# Response of the Eckhaus band of shallow solidification cells

## Model and result

A dilute melt of solute concentration $c_0$ freezes along $z$ at speed $V$ in an imposed temperature gradient $G$, without convection. The solute has diffusivity $D$ in the liquid and none in the solid, and its partition coefficient is $0<k<1$. The liquidus slope is $-m<0$, the freezing range is $\Delta T=mc_0(1-k)/k$, and $\Gamma$ is the isotropic Gibbs–Thomson coefficient. The front $z=h(x,t)$ is in local equilibrium and unbounded in its one lateral coordinate $x$.

Lengths are in units of $\ell=D/V$ and times in units of $D/V^2$. In the moving frame the excess concentration $u=k(c-c_0)/[(1-k)c_0]$ obeys $u_t=\nabla^2u+u_z$ and vanishes far ahead. At the front,

$$u=1+f,\qquad (1+h_t)\,[k+(1-k)u]=h_xu_x-u_z,\tag{1}$$

$$f=-\nu h+\frac{\beta h_{xx}}{(1+h_x^2)^{3/2}},\qquad \nu=\frac{G\ell}{\Delta T},\qquad \beta=\frac{\Gamma}{\ell\,\Delta T}.$$

**Threshold.** For $\beta k<1$, the Mullins–Sekerka instability sets in at wavenumber $a_c$ when $G$ falls below $G_c=\nu_c\Delta T/\ell$. With $p>0$,

$$\beta(p+k)^2(2p+1)=k,\qquad a_c^2=p(p+1),\qquad \nu_c=\frac{p}{p+k}-\beta a_c^2.\tag{2}$$

**Amplitude equation.** Put $\varepsilon=1-G/G_c$ and $h\simeq\mathrm{Re}\,(Ae^{ia_cx})$. The onset is taken to be non-oscillatory, with all modes away from $a_c$ damped. To leading order in small $\varepsilon$, the envelope obeys the Ginzburg–Landau equation

$$\tau_0A_t=\varepsilon A+\xi_0^2A_{xx}-g|A|^2A,\tag{3}$$

$$\tau_0=\frac1{\nu_c}\left(\frac1{p+k}-\beta\right),\qquad \xi_0^2=\frac{4\beta a_c^2(3p+k+1)}{\nu_c(p+k)(2p+1)^2},$$

with $g$ given by (9).

**Eckhaus band.** For $g>0$ and $\varepsilon>0$, steady cells $A=Re^{iqx}$ with $R^2=(\varepsilon-\xi_0^2q^2)/g$ exist for $q^2<\varepsilon/\xi_0^2$. They are linearly stable for $q^2<\varepsilon/(3\xi_0^2)$ and unstable beyond that limit. The relative half-width $W$ of the stable band and the crest-to-groove depth $H$ at its centre are

$$W=\frac{\sqrt{\varepsilon/3}}{\xi_0a_c},\qquad H=2\ell\sqrt{\varepsilon/g}.\tag{4}$$

For $g<0$ the steady cells of (3) are unstable.

## Question

A model of a dilute tin solder alloy has the assumed parameters $k$ = 0.8, $\Delta T$ = 1 K, $D$ = 2000 µm²/s and $\Gamma$ = 0.1 K µm. All numbers below belong to this model. It is pulled at $V$ = 10 µm/s with $\varepsilon$ = 0.001.

In this reference state $G_c$ = 43.7 K/cm, $a_c$ = 9.07 and $g$ = 1.30. The critical wavelength is 139 µm, $W$ = 4.92 % and $H$ = 11.1 µm. How do $W$ and $H$ respond to each of these separate changes?

1. $G$ is lowered by 0.1 %.
2. $V$ is raised by 0.1 %.
3. $c_0$ is lowered by 0.05 %. Do cells whose wavenumber lay 4.0 % above the critical one stay stable?
4. $\Gamma$ is raised by 1 %.
5. $V$ is multiplied by 8, with $G$ reset to keep $\varepsilon$.
6. $k$ is lowered to 0.3, with $c_0$ and $G$ reset to keep $\Delta T$ and $\varepsilon$.

## Answer by reasoning

**Changes 1–4.** Differentiating (2) at fixed $k$ gives $\partial\nu_c/\partial\beta=-a_c^2$. Since $G_c\propto\nu_cVc_0$ and $\beta\propto\Gamma V/c_0$, to first order

$$\frac{\delta\varepsilon}{1-\varepsilon}=-\frac{\delta G}{G}+(1-\eta)\frac{\delta V}{V}+(1+\eta)\frac{\delta c_0}{c_0}-\eta\frac{\delta\Gamma}{\Gamma},\tag{5}$$

where $\eta=\beta a_c^2/\nu_c$ = 0.0471. The ratio $\delta\varepsilon/\varepsilon$ carries the large factor $1/\varepsilon$, which the relative changes of $\ell$, $a_c$, $\xi_0$ and $g$ lack. Holding these four fixed, (4) multiplies both $W$ and $H$ by $\sqrt{1+\delta\varepsilon/\varepsilon}$.

A lower gradient or faster pulling therefore widens the band and deepens the cells. Less solute or stronger capillarity narrows the band and flattens them. The effect of capillarity is weighted by the small factor $\eta$.

**Change 5.** At fixed $\varepsilon$ the response comes from the coefficients. For $a_c\gg1$, as shown below,

$$a_c\simeq\left(\frac{k}{2\beta}\right)^{1/3},\qquad \xi_0^2\simeq3\beta,\qquad g\simeq a_c\,\frac{k^2+4k-2}{16k}.\tag{6}$$

With $\beta\propto V$ and $\ell\propto1/V$, this gives $W\propto V^{-1/6}$ and $H\propto V^{-5/6}$. Both fall, opposite to the response in change 2.

**Change 6.** By (6), $g$ turns negative below $k=\sqrt6-2$ = 0.449. The stable band should disappear.

## Answer by calculation

For each change, (2) is solved again and (4) is evaluated with the full coefficients. The table gives the factors by which $W$ and $H$ are multiplied.

| Change | New $\varepsilon$ | $W$, reasoned | $W$, calculated | $H$, reasoned | $H$, calculated |
|---|---|---|---|---|---|
| 1: lower $G$ | 0.00200 | 1.414 | 1.414 | 1.414 | 1.414 |
| 2: higher $V$ | 0.00195 | 1.397 | 1.397 | 1.397 | 1.396 |
| 3: lower $c_0$ | 4.77 × 10⁻⁴ | 0.691 | 0.690 | 0.691 | 0.691 |
| 4: higher $\Gamma$ | 5.31 × 10⁻⁴ | 0.728 | 0.727 | 0.728 | 0.730 |
| 5: higher $V$, fixed $\varepsilon$ | 0.001 | 0.707 | 0.685 | 0.177 | 0.179 |

Reasoning and calculation agree within 1 % for changes 1–4 and within 5 % for change 5.

In change 3 the chosen cells start inside the stable band. Afterwards they have $q/a_c$ = 4.02 %, between the new stability limit $W$ = 3.40 % and the existence limit $\sqrt3\,W$ = 5.88 %. They still exist but are unstable. By (11), the fastest modulation grows by a factor $e$ in 5.9 × 10⁴ s.

The calculated half-widths fall on a single square-root curve, the stability limit $W$ plotted against $\varepsilon$ with $a_c$ and $\xi_0$ held at their reference values. From left to right they belong to changes 3 and 4, the reference state, and changes 2 and 1. The chosen cells lie below this curve at $\varepsilon$ = 0.10 %, and change 3 carries them across it to $\varepsilon$ = 0.048 %, where they are still below the existence limit.

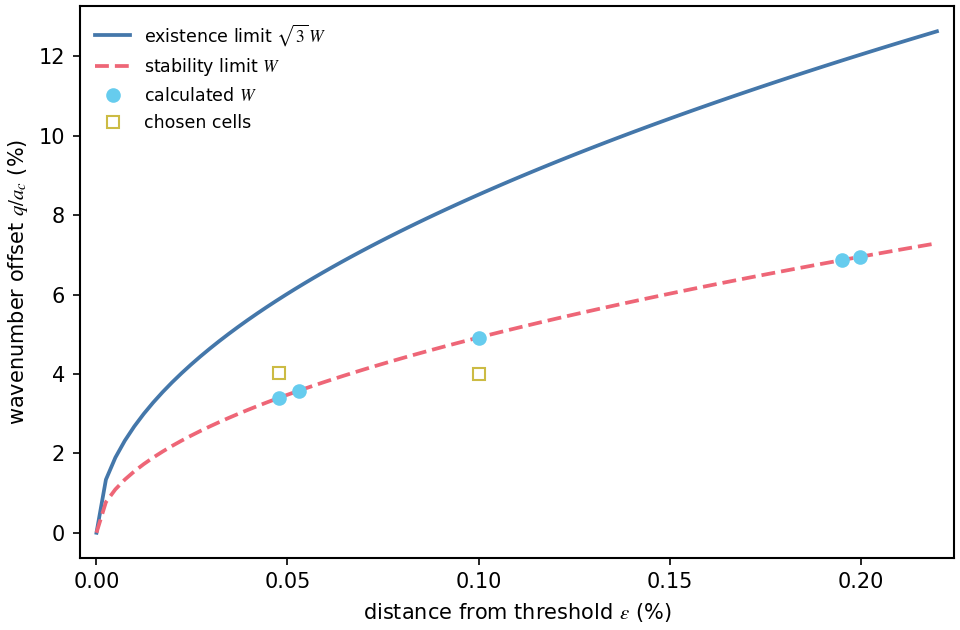

In change 6, (9) gives $g$ = −0.723, so no stable small-amplitude cells remain. At the reference value of $\beta$, the sign change occurs at $k$ = 0.420.

## Proof

### Linear terms

Perturb the flat state $u=e^{-z}$, $h=0$ by an infinitesimal $h\propto e^{\sigma t}\cos ax$ and $\delta u=bhe^{-(P+1)z}$. The diffusion equation requires $P(P+1)=a^2+\sigma$. Conditions (1) give $b=1-\nu-\beta a^2$ and $\sigma+k=(P+k)b$, so

$$\nu=1-\beta a^2-\frac{k+\sigma}{P+k}.$$

Setting $\sigma=0$ defines the neutral curve $\nu=N(a)$. Its slope with respect to $a^2$ is $k/[(P+k)^2(2P+1)]-\beta$, which decreases from $1/k-\beta$ to $-\beta$. For $\beta k<1$ there is thus a single maximum, given by (2). Expanding about it yields

$$\tau_0\sigma=\varepsilon-\xi_0^2(a-a_c)^2,\qquad \xi_0^2=-\frac{N''(a_c)}{2\nu_c},$$

with the coefficients stated under (3). Replacing $\sigma$ by $\partial_t$ and $a-a_c$ by $-i\partial_x$ gives the linear terms of (3).

### Solvability condition

Take $A\sim\varepsilon^{1/2}$, with $\partial_x\sim\varepsilon^{1/2}$ and $\partial_t\sim\varepsilon$ acting on the envelope. At order $\varepsilon^{3/2}$, translation symmetry admits the single nonlinear term $|A|^2A$, and reflection makes its coefficient real. A steady, even front with $a=a_c$ therefore fixes $g$.

The functions $w=e^{-p_nz}\cos nax$, with $p_n(p_n+1)=n^2a^2$ and $p_n\ge0$, solve the adjoint equation $\nabla^2w=w_z$. Hence $w\nabla u-u\nabla w+uw\hat{\mathbf z}$ is divergence-free, and its flux through one period of the front vanishes. Inserting (1) and integrating by parts gives, for $n\ge1$,

$$\left\langle e^{-p_nh}\left\{[(k+p_n)f-1]\cos nax-na\,fh_x\sin nax\right\}\right\rangle=0,\tag{7}$$

where brackets average over $x$. For $n=0$ the flux condition is $\langle f\rangle=0$, so $\langle h\rangle=0$.

Insert $h=R\cos ax+sR^2\cos2ax+\dots$ and write $F_n=\nu_c+n^2\beta a^2$, so that $p_1=p$ and $F_1=p/(p+k)$. At order $R^2$, the condition $n=2$ gives

$$s=\frac{\tfrac12p_2(k+p_2)F_1-\tfrac14p_2^2-a^2F_1}{(k+p_2)F_2-p_2}.\tag{8}$$

Through order $R^3$, the condition $n=1$ gives $\varepsilon R=gR^3$, with

$$(k+p)\nu_c\,g=\tfrac14p(p^2-a^2F_1)-\tfrac38(k+p)\beta a^4-s\left\{\tfrac12[p(k+p)+a^2]F_2-a^2F_1\right\}.\tag{9}$$

For large $a$, (2) gives $\beta\simeq k/(2a^3)$ and $\nu_c\to1$. Then $p\simeq a-\tfrac12$, $p_2\simeq2a-\tfrac12$, $F_1\simeq1-k/a$ and $F_2\simeq1+k/(2a)$. These yield $s\simeq-a/(4k)$ and (6).

### Stability

Write $\mu=\xi_0^2q^2$. Substituting $A=Re^{iqx}$ in (3) gives $\rho\equiv gR^2=\varepsilon-\mu$, which is the existence condition. Now perturb to $A=(R+v_1\cos\kappa x+iv_2\sin\kappa x)e^{iqx}$ and put $K=\xi_0^2\kappa^2$. To first order,

$$\tau_0\frac{d}{dt}\begin{pmatrix}v_1\\v_2\end{pmatrix}=\begin{pmatrix}-2\rho-K&-2\xi_0^2q\kappa\\-2\xi_0^2q\kappa&-K\end{pmatrix}\begin{pmatrix}v_1\\v_2\end{pmatrix}.\tag{10}$$

By (2), $\beta<1/(p+k)$, so $\tau_0>0$. If $g<0$, then $\rho<0$, and $v_1$ grows at $\kappa=0$.

If $g>0$, the trace is negative and the determinant is $K[K+2(\varepsilon-3\mu)]$. For $3\mu<\varepsilon$ every modulation with $\kappa\ne0$ decays, and the neutral mode at $\kappa=0$ is a translation. For $3\mu>\varepsilon$ those with $0<K<2(3\mu-\varepsilon)$ grow, which establishes the Eckhaus limit. The larger eigenvalue, $-\rho-K+\sqrt{\rho^2+4\mu K}$, then peaks at $K=\mu-\rho^2/(4\mu)$, where the growth rate is

$$\sigma_{\max}=\frac{(3\mu-\varepsilon)^2}{4\mu\tau_0}.\tag{11}$$